Thin-film infrared absorbance is not Beer–Lambert absorbance

Statement

A film of thickness d, complex refractive index N = n + iκ and relative permittivity ε = N² = ε′ + iε″ lies on a transparent substrate of real index nₛ. Light of vacuum wavelength λ arrives from vacuum at normal incidence. Let T be the fraction of the incident power that enters the substrate, and T₀ the same fraction without the film. These are first-pass transmittances: all reflections inside the film are included, and light returned by the back face of the substrate is not counted. To first order in d, the absorbance A = −ln(T/T₀) equals

A₁ = 4π d ε″/[λ(1 + nₛ)] = [2n/(1 + nₛ)] a d,   (1)

where a = 4πκ/λ is the absorption coefficient of the film material. The two forms agree because ε″ = 2nκ.

The Beer–Lambert law would give A = ad. Equation (1) differs from it by the factor 2n/(1 + nₛ), so a thin absorbing film shows more than the Beer–Lambert absorbance where n > (1 + nₛ)/2 and less where n < (1 + nₛ)/2. Its spectrum follows ε″/λ rather than κ/λ, and the height of that spectrum depends on the substrate.

Conventions

Fields vary in time as exp(−iωt), and k = 2π/λ = ω/c. The media are nonmagnetic, with n > 0, κ ≥ 0 and nₛ ≥ 1. The substrate fills z > 0, the film fills −d < z < 0, and the light comes from negative z. Absorbance is defined with the natural logarithm. The symbol O(dᵐ) denotes terms of order dᵐ as d → 0 at fixed wavelength and permittivities.

For the transverse electric field E(z), Maxwell's equations reduce to

d²E/dz² + k² ε(z) E = 0,   (2)

with E and dE/dz continuous at each interface. For a wave passing from index Nᵢ towards index Nⱼ, these two conditions give the Fresnel amplitudes

reflection: (Nᵢ − Nⱼ)/(Nᵢ + Nⱼ),   transmission: 2Nᵢ/(Nᵢ + Nⱼ).   (3)

A single travelling wave carries the flux (cε₀/2) Re(N) |E|², with ε₀ the vacuum permittivity. A transmitted amplitude t per unit incident amplitude therefore means T = nₛ|t|². For the bare substrate,

r₀ = (1 − nₛ)/(1 + nₛ),   t₀ = 2/(1 + nₛ),   T₀ = nₛt₀².   (4)

First derivation: summing the partial waves

By (3), light enters the film with amplitude t₁ = 2/(1 + N) and leaves it for the substrate with amplitude t₂ = 2N/(N + nₛ). Inside the film it is reflected with r₁ = (N − 1)/(N + 1) at the vacuum side and with r₂ = (N − nₛ)/(N + nₛ) at the substrate side. One crossing multiplies the wave by exp(iδ), where δ = kNd. One round trip multiplies it by ρ exp(2iδ), where ρ = r₁r₂.

Since n > 0 and κ ≥ 0, we have |r₁| < 1, |r₂| < 1 and |exp(2iδ)| ≤ 1. The geometric series of transmitted partial waves thus converges, with the sum

t = t₁t₂ exp(iδ)/[1 − ρ exp(2iδ)].   (5)

Putting the reflection amplitudes over a common denominator gives

1 − ρ = 2N(1 + nₛ)/[(N + 1)(N + nₛ)],

1 + ρ = 2(ε + nₛ)/[(N + 1)(N + nₛ)].

The first of these shows that t₁t₂ = t₀(1 − ρ). Hence t₀/t = [exp(−iδ) − ρ exp(iδ)]/(1 − ρ), or

t₀/t = cos δ − i [(ε + nₛ)/(N(1 + nₛ))] sin δ,   A = 2 ln|t₀/t|.   (6)

Equation (6) holds for any thickness. For a thin film, insert cos δ = 1 − δ²/2 + O(d⁴) and sin δ = δ + O(d³):

t₀/t = 1 − ikd (ε + nₛ)/(1 + nₛ) − (kd)² ε/2 + O(d³).

Now use ln(1 + w) = w − w²/2 + O(w³), together with the identity (ε + nₛ)² − ε(1 + nₛ)² = (ε − 1)(ε − nₛ²). This gives

ln(t₀/t) = −ikd (ε + nₛ)/(1 + nₛ) + (kd)² (ε − 1)(ε − nₛ²)/[2(1 + nₛ)²] + O(d³).   (7)

The absorbance is twice the real part of (7). Because nₛ is real, the real part of −i(ε + nₛ) is ε″, and so

A = 2kd ε″/(1 + nₛ) + A₂ + O(d³),   A₂ = (kd)² Re[(ε − 1)(ε − nₛ²)]/(1 + nₛ)².   (8)

With k = 2π/λ, the first term is (1).

This route also shows which term the Beer–Lambert law omits. Since |exp(iδ)|² = exp(−ad), equation (5) can be written as

A = ad + 2 ln|[1 − ρ exp(2iδ)]/(1 − ρ)|.   (9)

The first term is the attenuation in one crossing, and the second comes from the interfaces and the interference between them. For κ > 0 and d → ∞, the second term tends to the constant −2 ln|1 − ρ|, so that added thickness adds absorbance at the rate a. For d → 0, the second term is

2kd Im[(N − 1)(N − nₛ)]/(1 + nₛ) = [2n/(1 + nₛ) − 1] ad

to first order. It is of the same order in d as ad itself. Making the film thinner therefore does not remove the factor 2n/(1 + nₛ).

Second derivation: the film as a radiating source

Here the bare substrate is the unperturbed system, and the polarisation of the film is a source that radiates into it. The permittivity of the film may vary with depth. Define χ(z) = ε(z) − 1 inside the film and χ = 0 outside it. Let b(z) be the permittivity profile without the film, equal to 1 for z < 0 and to nₛ² for z > 0. Equation (2) becomes

d²E/dz² + k² b(z) E = −k² χ(z) E.   (10)

Without the source, the solution for a unit incident wave is

u(z) = exp(ikz) + r₀ exp(−ikz) for z < 0,

u(z) = t₀ exp(inₛkz) for z > 0.

We need the Green function G(z, ζ) for a source plane at ζ < 0. It solves the source-free equation on both sides of ζ, is continuous at ζ, has a slope that jumps there by −1, and is outgoing at both infinities. The solution outgoing towards negative z is exp(−ikz), and the one outgoing towards positive z is u(z). In z < 0 their Wronskian is

exp(−ikz) du/dz − u d[exp(−ikz)]/dz = 2ik.

The required jump then fixes the prefactor:

G(z, ζ) = (i/2k) exp(−ikζ) u(z) for z > ζ,

G(z, ζ) = (i/2k) exp(−ikz) u(ζ) for z < ζ.   (11)

Equation (10) is now equivalent to the integral equation

E(z) = u(z) + k² ∫ G(z, ζ) χ(ζ) E(ζ) dζ,   (12)

where this integral and all that follow run across the film, from −d to 0. In the substrate the field is τ exp(inₛkz), and in front of the film it is exp(ikz) + r exp(−ikz). Reading these amplitudes from (11) and (12) gives

τ/t₀ = 1 + (ik/2) ∫ exp(−ikζ) χ E dζ,   r = r₀ + (ik/2) ∫ u χ E dζ.   (13)

The incident phase is here referred to z = 0, whereas t in (5) refers it to z = −d. Thus τ = t exp(−ikd), and T = nₛ|τ|².

It remains to find the field in the film. There |u| ≤ 1 + |r₀| = 2nₛ/(1 + nₛ). For z in the film, the integral term of (12) is therefore at most q times the largest value of |E| in the film, where

q = [knₛ/(1 + nₛ)] ∫ |χ| dζ.   (14)

For q < 1, repeated substitution in (12) converges, and E differs from u in the film by at most (1 + |r₀|) q/(1 − q). In turn, u differs from u(0) = t₀ by at most (1 + |r₀|) kd, and exp(−ikζ) differs from 1 by at most kd. For bounded χ all three differences are O(d). Replacing E and u by t₀, and the exponential by 1, then changes the integrals in (13) by O(d²). With X = ∫ χ dζ,

τ/t₀ = 1 + ikX/(1 + nₛ) + O(d²),   r = r₀ + (ik/2) t₀² X + O(d²).   (15)

The real part of X shifts the phase of τ at this order, and the imaginary part reduces its modulus. Since Im χ = ε″, taking A = −2 Re ln(τ/t₀) gives

A = [2k/(1 + nₛ)] ∫ ε″(ζ) dζ + O(d²).   (16)

For a uniform film the integral is ε″d, and (16) is again (1). For a stack of thin layers, the first-order absorbances add, whatever the order of the layers.

This route also shows where the missing light goes. The power dissipated per unit volume is (ωε₀/2) ε″|E|². Dividing its integral by the incident flux gives the dissipated fraction P = k ∫ ε″|E|² dζ. With the reflectances R = |r|² and R₀ = r₀², equations (15) and (16) give, to first order,

P = kt₀² Im X,   R − R₀ = |r₀| P,   T₀ − T = (1 + |r₀|) P.   (17)

These satisfy energy conservation, T₀ − T = P + (R − R₀). Of the power missing from the transmitted beam, the share (1 + nₛ)/(2nₛ) is dissipated and the share (nₛ − 1)/(2nₛ) is reflected.

The factor n in (1) has the same origin. In a single travelling wave the flux is proportional to n|E|², so the fractional loss per unit length is kε″/n = a. In the thin film the field is t₀ to leading order, a value set by the substrate, and the division by n does not occur.

What each route assumes

Both routes assume a monochromatic plane wave at normal incidence from vacuum, and linear, local, isotropic, nonmagnetic media that are flat and laterally uniform. Both take the substrate as lossless, the same with and without the film, and returning no light from its back face. They share the wave equation (2) and the bare-substrate amplitudes (4).

The first route further assumes a homogeneous film with two abrupt faces, whose partial waves add coherently. It needs no limit on thickness up to (6). The expansion takes kd|N| ≪ 1 and kd|ε + nₛ|/(1 + nₛ) ≪ 1, so the film must be thin compared with λ/|N| as well as with λ. By (8), A₂ is small compared with A₁ when

kd |Re[(ε − 1)(ε − nₛ²)]| ≪ 2(1 + nₛ) ε″.

For a lossless film A₁ vanishes, and the expansion starts with A₂.

The second route uses no waves or Fresnel amplitudes inside the film, and it admits any bounded, piecewise continuous profile ε(z). It takes q ≪ 1 and kd ≪ 1, which together keep the field in the film close to the surface field of the bare substrate. Homogeneity enters at the last step, where (16) is written in terms of a single n and a.

Example: a phonon band of a model gate oxide on silicon

Take a film with d = 5 nm of a model oxide that stands in for a gate dielectric such as HfO₂. In terms of the wavenumber ν = 1/λ, give it one Lorentz phonon band,

ε(ν) = ε∞ + Δε ν₀²/(ν₀² − ν² − iγν),   (18)

with the assumed parameters ε∞ = 4, Δε = 12, ν₀ = 400 cm⁻¹ and γ = 80 cm⁻¹. The results are those of this model, not measured properties of HfO₂. The silicon is assumed lossless and nondispersive across the band, with the compiled static dielectric constant 11.7 (Ioffe Institute), so that nₛ = 3.42.

Inserting (18) in (1) gives

A₁(ν) = Aₘ γ²/[γ² + (ν − ν₀²/ν)²],   Aₘ = 4π d Δε ν₀²/[γ(1 + nₛ)].   (19)

This band peaks at ν₀, with height Aₘ = 0.0341. It falls to half height where ν − ν₀²/ν = ±γ, that is, at ν = √(ν₀² + γ²/4) ± γ/2. Its full width at half maximum is therefore γ. At the peak, kd|N| = 0.00974 and q = 0.0584.

The table compares the Beer–Lambert value ad with A₁ from (1) and with the unexpanded A from (6).

ν (cm⁻¹)     n     ad     A₁     A
300     5.40     0.00147     0.00359     0.00361
400     5.66     0.0133     0.0341     0.0338
500     1.03     0.0121     0.00563     0.00567
600     0.473     0.00868     0.00186     0.00188
800     0.547     0.00241     5.96 × 10⁻⁴     5.99 × 10⁻⁴

In each of these rows A₁ agrees with A to within 2 %. The ratio A₁/(ad), by contrast, is 2.56 at 400 cm⁻¹ and 0.214 at 600 cm⁻¹, because n lies above (1 + nₛ)/2 = 2.21 at the first wavenumber and below it at the second.

The wavenumber ν is swept across the phonon band in the plot, which shows A₁, A and ad for the 5 nm film with nₛ = 3.42. The curves for A₁ and A nearly coincide and form a narrow band at ν₀, while ad is lower at its peak and has a broad shoulder towards high wavenumbers. The curves for A₁ and ad cross where n falls through (1 + nₛ)/2, and beyond that point the Beer–Lambert law overestimates the absorbance.

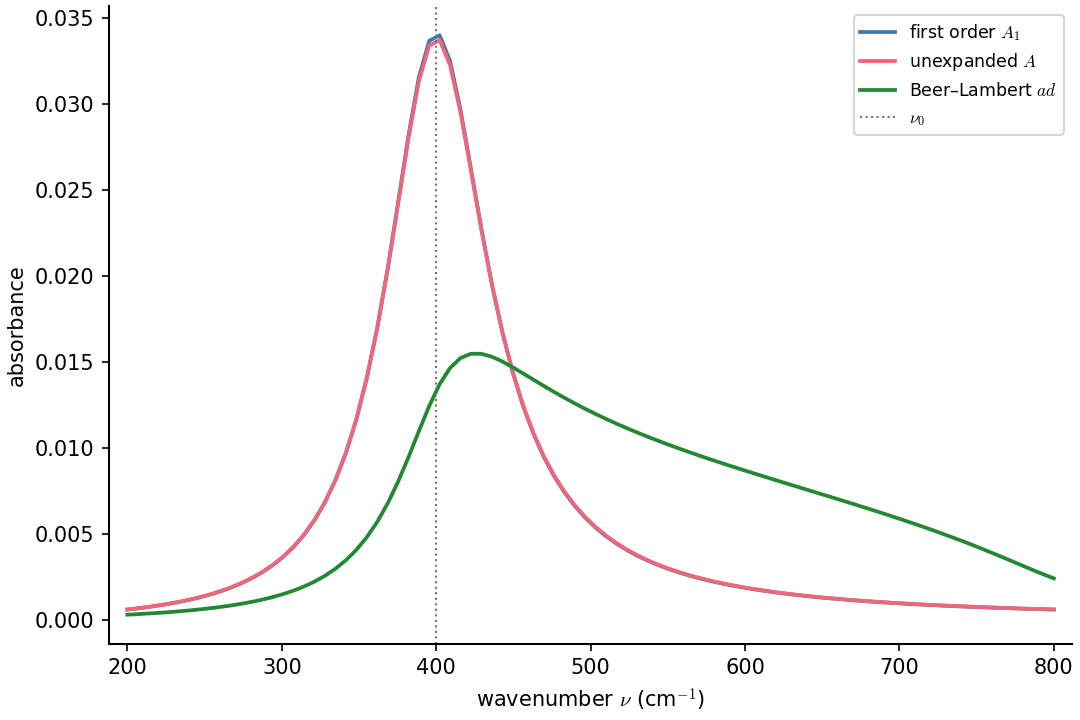

The two curves thus differ in shape as well as in height. Evaluated numerically from (18), ad peaks at 426 cm⁻¹, above ν₀, and has a full width at half maximum of 260 cm⁻¹, against 80 cm⁻¹ for A₁. Reading the absorbance at ν₀ as ad would give a thickness A/a = 12.7 nm for the 5 nm film. By (17), 64.6 % of the first-order transmission loss on this substrate is dissipated in the film, and 35.4 % is added reflection.